Dear colleague,

At leading order, one fitted term per channel carries the Breit and QED shifts of a valence series into a semilocal potential. Here is the argument, followed by a two-level model of the potassium 4s ionisation energy in which it becomes an identity.

I use Hartree atomic units, with α the fine-structure constant. One electron moves in the local central potential V of a point nucleus of charge Z and a frozen closed-shell core, which together have net charge Q. Its levels in a channel lj, measured from the ionisation limit, are

Eₙ = −Q²/(2νₙ²),  νₙ = n − μ,

with a quantum defect μ that I take independent of n. The operator W collects vacuum polarisation, the self-energy and the Breit interaction with the core. I take it to be a real, symmetric, rotationally invariant one-electron operator, local or not, confined to the core region.

Inside the core, drop the valence energy against V. The radial Dirac equation of a channel is then the same for every n, and its regular solution φₗⱼ is unique up to a factor. Each valence spinor there is Aₙφₗⱼ, so

⟨n|W|m⟩ = AₙAₘwₗⱼ,  wₗⱼ = ⟨φₗⱼ|W|φₗⱼ⟩.  (1)

To find Aₙ, assume that the motion farther out is nonrelativistic and semiclassical, beginning in a zone where the energy can still be dropped. The radial function is u = Cₙp^(−1/2) sin(phase), with p the local radial momentum. Differentiating the quantisation rule ∫p dr = π(n + constant) gives ∫dr/p = π dn/dE = πνₙ³/Q². Normalising u, with sin² averaged to 1/2, then gives Cₙ² = 2Q²/(πνₙ³). Since Aₙ is proportional to Cₙ, I can scale φₗⱼ so that

Aₙ² = Q²/νₙ³,  and the first-order shift is ΔEₙ = wₗⱼQ²/νₙ³.  (2)

A semilocal potential has the form −Q/r + ΣUₗⱼ(r)Pₗⱼ, where Pₗⱼ projects on a channel. Add a term g f(r) to Uₗⱼ. If the pseudo-orbitals, the eigenfunctions of this potential, obey the same premises within the range of f, the new term has the matrix gAₙAₘfₗⱼ, with fₗⱼ independent of n and m. For nonzero fₗⱼ, the single choice g = wₗⱼ/fₗⱼ reproduces all of (1). That is the general statement.

For a definite w, take the Uehling potential of vacuum polarisation,

−(2αZ/(3πr)) ∫ exp(−2rt/α) [1 + 1/(2t²)] √(t² − 1) dt/t²,

with t running from 1 to ∞. Integration over space turns exp(−2rt/α)/r into πα²/t², and the remaining t integral is 2/5. At leading order in Zα the wavefunction ψ is nonrelativistic and constant over the range of this potential, so an s level moves by

ΔE = −(4/15)α³Z|ψ(0)|².

Near the nucleus V = −Z/r, and with the energy dropped the regular s solution is u = u′(0)√(r/(2Z)) J₁(√(8Zr)), where J₁ is the Bessel function. Assume that it reaches its large-argument form before screening sets in. That form is the semiclassical one, with Cₙ² = u′(0)²/(2πZ). Since |ψ(0)|² = u′(0)²/(4π), we obtain the Fermi–Segrè density and the Uehling part of w in the s channel:

|ψ(0)|² = ZQ²/(πνₙ³),  w = −4α³Z²/(15π).  (3)

Now the model. Two levels are the fewest for which factorisation says anything, so keep 4s and 5s, and adopt (1) to (3) as the definition of their coupling. Write ν = ν₄, so that ν₅ = ν + 1. The Hamiltonian has the elements

H₄₄ = E₄ + wA₄²,  H₅₅ = E₅ + wA₅²,  H₄₅ = H₅₄ = wA₄A₅.

With D = E₅ − E₄, its eigenvalues are

E± = ½[E₄ + E₅ + w(A₄² + A₅²)] ± ½√{[D + w(A₅² − A₄²)]² + 4w²A₄²A₅²}.  (4)

To second order in w, the 4s level moves by wA₄² − w²A₄²A₅²/D and the 5s level by wA₅² + w²A₄²A₅²/D. The linear terms are those of (2).

Next I build a pseudo-atom with the same unperturbed levels. In the s channel take U = ν(ν − 1)/(2r²). Substitution in the radial Schrödinger equation shows that the normalised functions

u₄ = N r^ν exp(−Qr/ν),  N² = (2Q/ν)^(2ν+1)/Γ(2ν + 1),

u₅ = b(1 − x)eˣ u₄,  b² = 2ν[ν/(ν + 1)]^(2ν+2),

with x = Qr/[ν(ν + 1)] and N, b positive, have the energies E₄ and E₅. The 4s pseudo-orbital is nodeless. Because (1 − x)eˣ = 1 − x²/2 + …, the two functions are proportional at small r, with a departure that starts at r².

For the fitted term take a thin shell, g δ(r − R). Its matrix, g uₙ(R)uₘ(R), factorises at any radius. It is proportional to (1) when u₅/u₄ = A₅/A₄ at the shell, that is, when

(1 − x)eˣ = κ,  κ² = [(ν + 1)/ν]^(2ν−1)/(2ν).

The left side falls steadily from 1 to 0 as x goes from 0 to 1. For κ < 1 there is therefore one root in that interval, and with the principal branch of Lambert's function the radius and strength are

R* = [ν(ν + 1)/Q] [1 + LambertW(−κ/e)],  g = wA₄²/u₄(R*)².  (5)

With (5), the pseudo-atom's 2 × 2 matrix equals H element by element. Within these two levels it reproduces both eigenvalues (4) to all orders in w. The radius R* does not depend on W, so g is the one number fitted to the shift. Breit and self-energy terms add their own parts to w, and g follows linearly at the same radius.

For a potassium-like atom take Z = 19, Q = 1 and an assumed quantum defect μ = 2.2. All the numbers below belong to this model and contain the Uehling part of W alone.

We have ν = 1.8, an unperturbed ionisation energy −E₄ = 4.20 eV, a density |ψ(0)|² = 1.04 bohr⁻³ for 4s, and w = −1.19 × 10⁻⁵. Equation (4) moves 4s by −0.0556 meV and 5s by −0.0148 meV. The frozen core's own shift is the same in atom and ion and cancels, so the ionisation energy rises by 0.0556 meV, or 0.448 cm⁻¹. The second-order terms have relative sizes 6.0 × 10⁻⁶ for 4s and 2.3 × 10⁻⁵ for 5s. In the pseudo-atom κ = 0.936, R* = 1.62 bohr and g = −1.80 × 10⁻⁵ hartree·bohr.

To compare with the general statement, move the shell, refit g to the first-order 4s shift, and look at a level outside the two-level space as well. The next pseudo-orbital, with energy E₆, is

u₆ = b₆ N r^ν exp[−Qr/(ν + 2)] {1 − z/ν + z²/[2ν(2ν + 1)]},

where z = 2Qr/(ν + 2) and b₆² = ν(2ν + 1)[ν/(ν + 2)]^(2ν+2). The shell's first-order shift divided by the prediction (2) is ρₙ = [uₙ(R)A₄/(u₄(R)Aₙ)]², with these values:

R → 0:  ρ₅ = 1.141,  ρ₆ = 1.187
R = 1 bohr:  ρ₅ = 1.091,  ρ₆ = 1.117
R = R*:  ρ₅ = 1.000,  ρ₆ = 0.996
R = 2 bohr:  ρ₅ = 0.918,  ρ₆ = 0.888

At R* the 6s shift, which entered neither R* nor g, is reproduced to within one per cent. The first row separates the two parts of the general statement: the pseudo-orbitals become proportional as R → 0, yet ρ₅ tends to 1/κ² and not to 1. The amplitude law (2) needed a semiclassical zone in which the energy can be dropped. The well −Q/r + U has depth Q²/[2ν(ν − 1)], and |E₄| is the fraction (ν − 1)/ν = 0.44 of that depth, so the pseudo-atom does not supply such a zone. Placing the shell at R* restores the amplitude ratio for the two levels. For ν = 1 the barrier U vanishes, κ = 1, and the ratio is right in the limit R → 0.

Both ratios fall steadily as the shell moves outward and pass through 1 at almost the same radius, ρ₅ exactly at R* = 1.62 bohr and ρ₆ just inside it. The curves show ρ₅ and ρ₆ against R for the potassium-like model, ν = 1.8 and Q = 1, with g refitted to the first-order 4s shift at each radius. A shell well inside R* overestimates the size of both shifts and one well outside underestimates it, in each case more for 6s than for 5s.

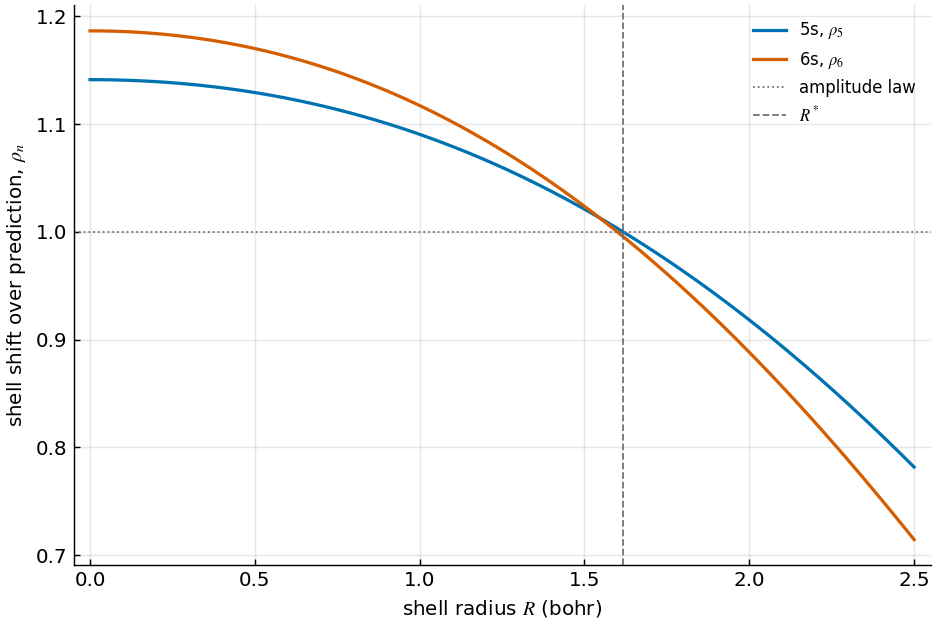

One consequence bears on your spectra. Since ∂Eₙ/∂μ = −Q²/νₙ³, the shifts (2) are, to first order, a change of the quantum defect by −w, here 1.19 × 10⁻⁵, common to the whole series. A fit of your term values with a free quantum defect therefore absorbs W to this order.